\section*{Band velocity and gap of a Dirac sheet from its orbital diamagnetism}

\subsection*{The problem}

Two electrically neutral sheets, I and II, are described by a model of graphene with two unknown parameters: the band velocity $v$ and the half-gap $\Delta\ge 0$. A perpendicular magnetic field $B$ induces an orbital magnetic moment $M$ per unit area. We use SI units and define the sheet susceptibility as $\chi=\mu_0\,\partial M/\partial B$ at $B\to0$. Since $M$ is a current, $\chi$ is a length.

The following values were made for this exercise and rounded to three figures. Each has an independent relative standard uncertainty $\epsilon=1\,\%$, and the temperatures are taken as free of error.

\begin{center}
\begin{tabular}{lccc}
\hline
Temperature (K) & $300$ & $150$ & $100$ \\
\hline
$\chi$ of sheet I (pm) & $-0.373$ & $-0.585$ & $-0.668$ \\
$\chi$ of sheet II (pm) & $-0.414$ & $-0.824$ & $-1.24$ \\
\hline
\end{tabular}
\end{center}

The task is to infer $v$ and $\Delta$ from the first two temperatures, to find their uncertainties, and to test the model against the third.

\subsection*{The forward model}

The electrons are independent, free of disorder and in equilibrium at temperature $T>0$ and chemical potential $\mu$, measured from midgap. The parameters $v$ and $\Delta$ do not depend on temperature or field. Spin enters as a degeneracy, without Zeeman energy. We assume two spins and two valleys, so that the total degeneracy is $g=4$. In valley $\tau=\pm1$ the Hamiltonian is
\begin{equation}
H=v(\tau\Pi_x\sigma_x+\Pi_y\sigma_y)+\Delta\sigma_z ,
\end{equation}
where the $\sigma_i$ are Pauli matrices, $\boldsymbol\Pi=\mathbf p+e\mathbf A$ is the kinetic momentum in the vector potential $\mathbf A$, and $-e$ is the electron charge.

For $B>0$ the commutator $[\Pi_x,\Pi_y]=-i\hbar eB$ gives $\Pi^2$ the oscillator eigenvalues $\hbar eB(2m+1)$, with $m=0,1,\dots$. It also gives $H^2=\Delta^2+v^2(\Pi^2+\tau\hbar eB\sigma_z)$. The Landau levels are therefore
\begin{equation}
E_n=\pm\sqrt{\Delta^2+nb},\qquad b=2e\hbar v^2B,\qquad n=1,2,\dots,
\end{equation}
together with one level $n=0$ at $-\tau\Delta$. Each level holds $eB/2\pi\hbar=b/4\pi\hbar^2v^2$ states per unit area, spin and valley. The level $n=0$ occurs with each sign in one of the two valleys, so it enters the sum over both signs with half weight.

A state of energy $E$ contributes $\phi(E)=-k_BT\ln[1+e^{(\mu-E)/k_BT}]$ to the grand potential, and $\phi'(E)$ is the Fermi function $f(E)$. With $F(s)=\phi(\sqrt{\Delta^2+s})+\phi(-\sqrt{\Delta^2+s})$, the grand potential per unit area is
\begin{equation}
\Omega=\frac{g\,b}{4\pi\hbar^2v^2}\left[\tfrac12F(0)+\sum_{n=1}^\infty F(nb)\right].
\end{equation}
The filled lower band makes this sum diverge. We therefore multiply $F$ by a smooth, rapidly decaying cutoff function of $s$ that is independent of $B$ and has value one and zero slope at $s=0$. Because $F$ is even in the square root, it is smooth in $s$, and the Euler--Maclaurin formula applies:
\begin{equation}
\Omega=\frac{g}{4\pi\hbar^2v^2}\left[\int_0^\infty F\,ds-\frac{b^2}{12}F'(0)+O(b^4)\right].
\end{equation}
The integral does not depend on the field, and $F'(0)=[f(\Delta)-f(-\Delta)]/2\Delta$ does not depend on the cutoff. With $M=-\partial\Omega/\partial B$ we obtain
\begin{equation}\label{eq:chi}
\chi=-\frac{\mu_0ge^2v^2}{12\pi\Delta}\,
\frac{\sinh(\Delta/k_BT)}{\cosh(\Delta/k_BT)+\cosh(\mu/k_BT)} ,
\end{equation}
where the second factor equals $f(-\Delta)-f(\Delta)$.

As $T\to0$, taken after $B\to0$, this factor tends to one for $|\mu|<\Delta$ and to zero for $|\mu|>\Delta$. The susceptibility becomes a box of height $-\mu_0ge^2v^2/12\pi\Delta$ across the gap. Closing the gap at fixed temperature gives instead McClure's diamagnetism,
\begin{equation}\label{eq:mcclure}
\chi=-\frac{\mu_0ge^2v^2}{24\pi k_BT}\,\mathrm{sech}^2\frac{\mu}{2k_BT}
\;\xrightarrow{\;T\to0\;}\;-\frac{\mu_0ge^2v^2}{6\pi}\,\delta(\mu).
\end{equation}
At $\mu=0$ a gapless sheet thus follows $1/T$, whereas a gapped sheet saturates on cooling. This difference separates $\Delta$ from $v$.

\subsection*{Inverting the data}

The spectrum of the two valleys together is symmetric about zero, so neutrality fixes $\mu=0$ at every temperature and field. Let $T_0=300$ K and let $y_j=-\chi(T_0/j)$, $j=1,2,3$, be the magnitudes in the table. Equation~\eqref{eq:chi} becomes
\begin{equation}\label{eq:y}
y_j=\frac{\mu_0ge^2v^2}{24\pi k_BT_0}\,\frac{\tanh jx}{x},\qquad x=\frac{\Delta}{2k_BT_0}.
\end{equation}
The velocity cancels in the ratio $y_2/y_1=2/(1+u)$, where $u=\tanh^2x$. Solving for the parameters gives
\begin{equation}\label{eq:inv}
u=\frac{2y_1}{y_2}-1,\qquad
\Delta=2k_BT_0\,\mathrm{artanh}\sqrt u,\qquad
v^2=\frac{24\pi k_BT_0\,y_1}{\mu_0ge^2}\,\frac{x}{\tanh x}.
\end{equation}
There is one solution when $1<y_2/y_1\le2$ and none otherwise. The data fix the product $gv^2$, so the inferred velocity rests on the assumed $g$.

Sheet I has $y_2/y_1=1.568$, hence $u=0.275$ and $x=0.583$. Its half-gap is $\Delta=30.1$ meV and its velocity is $v=1001.4$ km/s. Applying the gapless formula~\eqref{eq:mcclure} to its first datum would give $950.1$ km/s, too low by $5.1\,\%$.

\subsection*{How errors in the data carry through}

We propagate errors to first order. Differentiating the first relation in \eqref{eq:inv} gives
\begin{equation}\label{eq:du}
du=(1+u)\,(d\ln y_1-d\ln y_2).
\end{equation}
From $u=\tanh^2x$ we also have $du=2(1-u)\tanh x\,dx$. Since $(1+u)/(1-u)=\cosh2x$, it follows that
\begin{equation}
d\ln\Delta=K\,(d\ln y_1-d\ln y_2),\qquad K=\frac{\cosh2x}{2x\tanh x}.
\end{equation}
The velocity responds both to $y_1$ directly and to the inferred $x$. The logarithmic derivative of $x/\tanh x$ with respect to $\ln x$ is $1-2x/\sinh2x$, so
\begin{equation}
d\ln v=\tfrac12\left[(1+L)\,d\ln y_1-L\,d\ln y_2\right],\qquad
L=K\left(1-\frac{2x}{\sinh2x}\right).
\end{equation}
Independent errors add in quadrature. The standard uncertainties $s_\Delta$ and $s_v$ and the correlation coefficient $\rho$ of the two parameters are then
\begin{equation}\label{eq:err}
\frac{s_\Delta}{\Delta}=\sqrt2\,K\epsilon,\qquad
\frac{s_v}{v}=\frac{\epsilon}{2}\sqrt{(1+L)^2+L^2},\qquad
\rho=\frac{1+2L}{\sqrt{2[(1+L)^2+L^2]}}.
\end{equation}
For sheet I, $K=2.88$ and $L=0.561$, which gives
\begin{equation}
\Delta=(30.1\pm1.2)\ \mathrm{meV},\qquad
v=(1001.4\pm8.3)\ \mathrm{km/s}.
\end{equation}
The relative uncertainties are $4.1\,\%$ for the gap and $0.83\,\%$ for the velocity. The correlation is positive, $\rho=0.90$: a larger gap weakens the diamagnetism, and a larger velocity compensates for it.

A calibration error that multiplies all data by the same factor $1+\eta$, such as a wrong sheet area, behaves differently. It leaves $u$ and $\Delta$ unchanged and multiplies $v$ by $\sqrt{1+\eta}$. For $\eta=3\,\%$ the velocity rises by $1.5\,\%$, which exceeds its random uncertainty.

\subsection*{A gap too small to resolve}

As $x\to0$, $K$ grows as $1/2x^2$, and the linear estimate of $s_\Delta$ overtakes $\Delta$ itself. We then work with $u$, whose uncertainty $s_u=\sqrt2\,(1+u)\epsilon$ follows from \eqref{eq:du} and stays finite.

Sheet II gives $u=0.005\pm0.014$, which is compatible with zero gap. Inserting $u+2s_u$ into \eqref{eq:inv} gives the upper limit $\Delta<9.5$ meV at two standard uncertainties.

The velocity remains well determined, because $x/\tanh x=1+u/3+\dots$ is smooth in $u$. Correspondingly $L\to1/3$ and $s_v/v\to\sqrt{17}\,\epsilon/6$ as the gap closes. Equations~\eqref{eq:inv} and \eqref{eq:err} give $v=(1001.8\pm6.9)$ km/s for sheet II, equal to the velocity of sheet I within the uncertainty.

The premise of neutrality matters for a small gap. Suppose that a gapless sheet is held at the same $\mu\ne0$ at both temperatures. Equation~\eqref{eq:mcclure} then yields the apparent value
\begin{equation}
u=\frac{\cosh^2(\mu/k_BT_0)}{\cosh^2(\mu/2k_BT_0)}-1
=\frac34\left(\frac{\mu}{k_BT_0}\right)^2+O(\mu^4).
\end{equation}
To leading order the inversion reports a false half-gap $\Delta=\sqrt3\,|\mu|$.

\subsection*{Testing the model at the third temperature}

The triple-angle formula for $\tanh$, applied to \eqref{eq:y}, predicts the unused datum:
\begin{equation}
y_3=y_1\,\frac{3+u}{1+3u}.
\end{equation}
Differentiating and inserting \eqref{eq:du} gives
\begin{equation}
d\ln y_3=(1-P)\,d\ln y_1+P\,d\ln y_2,\qquad P=\frac{8(1+u)}{(3+u)(1+3u)},
\end{equation}
so the prediction has the relative uncertainty $\epsilon\sqrt{(1-P)^2+P^2}$.

For sheet I the prediction is $y_3=(0.669\pm0.012)$ pm, against the tabulated $0.668$ pm. For sheet II it is $(1.23\pm0.04)$ pm, against $1.24$ pm. Both data lie within one standard uncertainty of the prediction. The model therefore accounts for all six values with one velocity, a full gap $2\Delta=(60.3\pm2.5)$ meV in sheet I, and no resolved gap in sheet II.

Temperature is varied in the figure, which shows $-\chi$ from \eqref{eq:chi} at $\mu=0$, with $v$ and $\Delta$ of each sheet fixed by its data at 300 K and 150 K, so that only the points at 100 K test the model. On cooling, sheet I saturates toward $\mu_0ge^2v^2/12\pi\Delta=0.71$ pm. Sheet II keeps rising and stays close to the gapless $1/T$ law \eqref{eq:mcclure}, drawn with the velocity of sheet I.

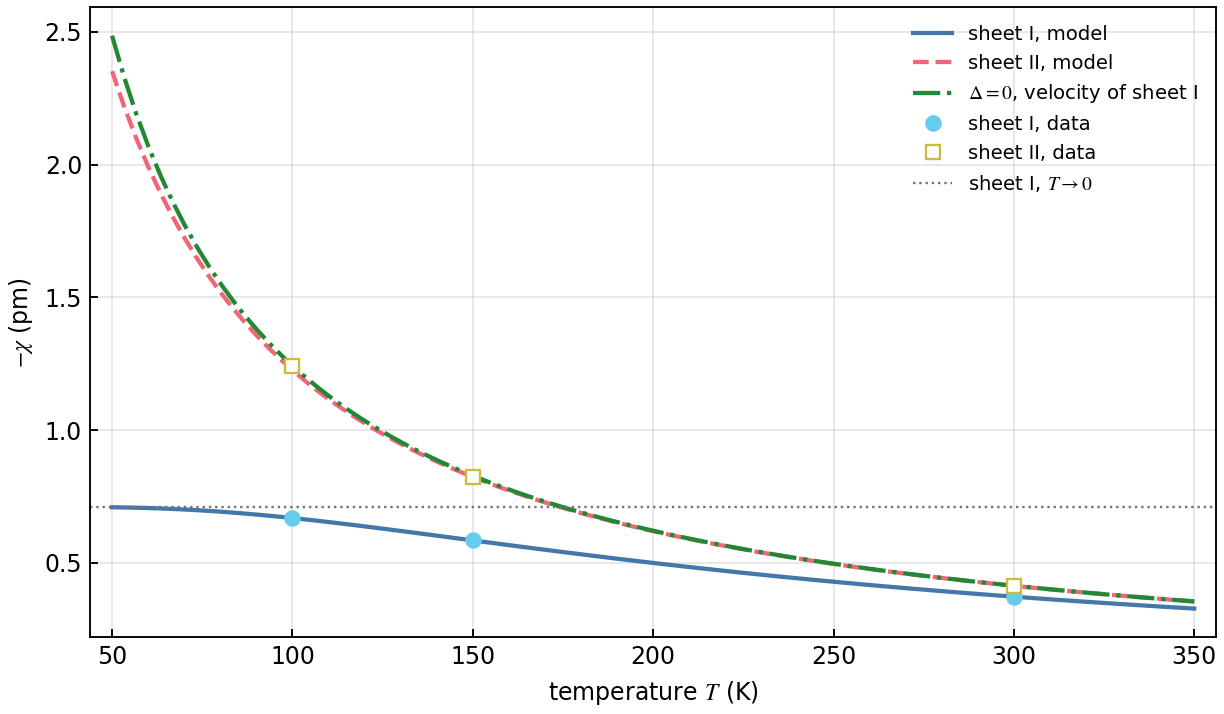

